Current and counting error of a two-trap chain: limits and scaling

1. Premises and current

An electron crosses an oxide in three steps: cathode → trap 1 → trap 2 → anode. Reverse rates are zero. Injection is blocked while either trap is occupied. The waiting times are independent and exponential, with constant rates G₁, G₂, G₃. Kinetic Monte Carlo draws each wait as −(ln r)/Gᵢ, with r uniform on (0, 1). The elementary charge is q; currents are magnitudes.

The first three cumulants of a wait are 1/Gᵢ, 1/Gᵢ² and 2/Gᵢ³. Cumulants add, so one cycle has mean τ, variance fτ² and third cumulant 2gτ³, where

τ = Σ 1/Gᵢ,  pᵢ = 1/(Gᵢτ),  g = Σ pᵢ³,
f = Σ pᵢ² = (Σ 1/Gᵢ²)/(Σ 1/Gᵢ)².  (1)

A run starts empty and stops at the M-th transfer, at time T. Its current estimate is Î = qM/T. By the law of large numbers T/M → τ, so the steady current is

I = q/Σ(1/Gᵢ).  (2)

The relative standard error s is the standard deviation of Î divided by I.

2. Dimensional analysis

The charge scale is q and the time scale is τ. Hence I is qG₁ times a function of two rate ratios, and s depends on those ratios and M. A common factor in the rates multiplies I and leaves f and s unchanged. Since Σ pᵢ = 1, we have 1/3 ≤ f < 1, with the minimum at equal rates.

3. Number of electrons

Large M. Put T = Mτ(1 + ε), so Î/I = 1/(1 + ε). The cumulants give ⟨ε⟩ = 0, ⟨ε²⟩ = f/M, ⟨ε³⟩ = 2g/M² and ⟨ε⁴⟩ = 3f²/M² + O(M⁻³). Expanding through order M⁻²,

⟨Î/I⟩ = 1 + f/M + (3f² − 2g)/M²,
⟨(Î/I)²⟩ = 1 + 3f/M + (15f² − 8g)/M².

The variance is f/M + (8f² − 4g)/M², so

s = √(f/M) [1 + c/M + O(M⁻²)],  c = 4f − 2g/f.  (3)

The relative bias, f/M, falls faster than s. Cauchy–Schwarz gives g ≥ f², and pᵢ ≤ √f gives g ≤ f√f. With f ≥ 1/3, it follows that 0 < c ≤ 2f < 2. The crossover to s ≈ √(f/M), at M of order c, lies within the first few electrons.

Small M. For k = 1, 2 use Y⁻ᵏ = ∫₀^∞ zᵏ⁻¹ exp(−zY) dz with Y = T/(Mτ). Averaging over the waits gives

⟨(Î/I)ᵏ⟩ = ∫₀^∞ zᵏ⁻¹ Πᵢ (1 + pᵢz/M)^(−M) dz.

Take n equal steps, any others being instantaneous, and put K = nM. The two moments are K/(K − 1) and K²/[(K − 1)(K − 2)], so

s = K/[(K − 1)√(K − 2)],  K > 2.

Three equal steps at M = 1 give s = 3/2, against √(f/M) = 0.577. For a single limiting step (n = 1) the second moment diverges at M ≤ 2.

4. One rate varied

Equations (1) and (2) are symmetric in the rates, so any step serves; vary G₂. Define τ₀ = 1/G₁ + 1/G₃, f₀ = (1/G₁² + 1/G₃²)/τ₀² and x = 1/(G₂τ₀). Then

I = (q/τ₀)/(1 + x),  f = (x² + f₀)/(1 + x)².

• Fast step, x ≪ 1: I ≈ (q/τ₀)(1 − x), f ≈ f₀(1 − 2x).
• Slow step, x ≫ 1: I ≈ qG₂(1 − 1/x), f ≈ 1 − 2/x.

The leading current asymptotes cross at x = 1. Since df/dx = 2(x − f₀)/(1 + x)³, f has its minimum f₀/(1 + f₀) at x = f₀.

5. Trap positions and thickness

Assume tunnelling rates with a common prefactor ν, barrier φ and mass m*:

Gᵢ = ν exp(−dᵢ/λ),  λ = ħ/[2√(2m*φ)].

The hop lengths dᵢ sum to the thickness L. The prefactor drops out of f; mass and barrier enter through λ. By the inequality of arithmetic and geometric means, equal spacing maximises the current:

I_max = (qν/3) exp(−L/(3λ)).

Move each trap by δ towards its nearer electrode: d₁ = d₃ = L/3 − δ and d₂ = L/3 + 2δ, with −L/6 < δ < L/3. With u = δ/λ and w = exp(3u),

I/I_max = 3/[2exp(−u) + exp(2u)],  f = (2 + w²)/(2 + w)².  (4)

• Nearly equal hops, |u| ≪ 1: I/I_max ≈ 1 − u², f ≈ (1 + 2u²)/3.
• Long middle hop, w ≫ 1: I/I_max ≈ 3exp(−2u)(1 − 2/w), f ≈ 1 − 4/w.
• Long outer hops, w ≪ 1: I/I_max ≈ (3/2)exp(u)(1 − w/2), f ≈ (1 − w)/2.

Here x = w/2, so the crossover lies at δ_c = (λ/3) ln 2, where f = 3/8.

Now vary L at fixed a = δ/L, so that u = aL/λ:

−λ d(ln I)/dL = 1/3 + 2a(w − 1)/(w + 2).

For a thin oxide, |u| ≪ 1, this slope is 1/3 + 2au. For a thick oxide it tends to the longest hop's share of L: 1/3 + 2a if a > 0, and 1/3 − a if a < 0. The change occurs where |ln w| is of order one, at L of order λ/(3|a|).

6. Numbers

Model a two-trap path in stressed SiO₂ with the assumed values L = 4.5 nm, φ = 2 eV, m* = 0.5 electron masses and ν = 10¹³ s⁻¹. The results belong to this model:

λ = 0.0976 nm,  δ_c = 0.0225 nm,  Gᵢ = 2.11 × 10⁶ s⁻¹ at equal spacing.

A target error η requires M = f/η² to leading order, hence 3M events and a mean simulated time Mτ. At this M the leading relative bias is η², and the term c/M in (3) is at most 2η². For η = 1 %, equation (4) gives:

δ (nm) | I (A) | f | M | Mτ (s)
−0.2 | 2.18 × 10⁻¹⁴ | 0.499 | 4990 | 0.0367
0 | 1.13 × 10⁻¹³ | 0.333 | 3330 | 0.00473
0.05 | 8.50 × 10⁻¹⁴ | 0.534 | 5340 | 0.0101
0.2 | 5.60 × 10⁻¹⁵ | 0.992 | 9920 | 0.284

From equal spacing to δ = 0.2 nm the current falls by a factor 20.2 and the simulated time grows by a factor 60.0. The event count grows by a factor 2.97; the bounds on f keep this factor below 3 for any trap placement.

Equation (4) ties both the current and the counting error to the trap positions; the plot shows I/I_max and f against δ at fixed L = 4.5 nm and λ = 0.0976 nm. Equal spacing gives both the largest current and the smallest f, 1/3. Beyond δ_c = 0.0225 nm the middle hop dominates the cycle and f rises towards 1, whereas for negative δ the two outer hops share the wait, so the current falls more slowly and f tends to 1/2.

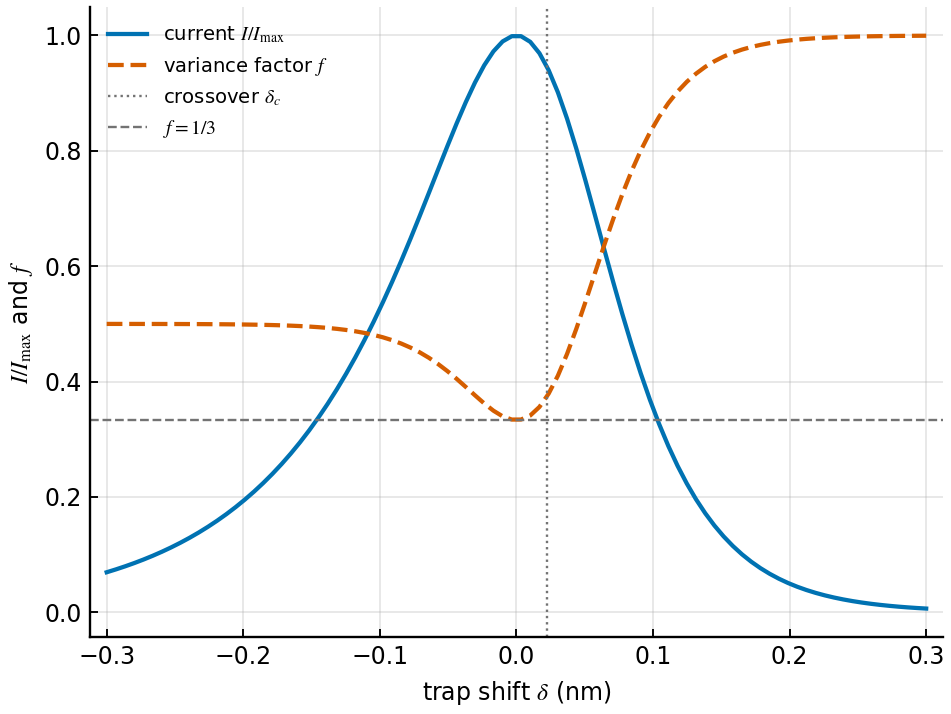

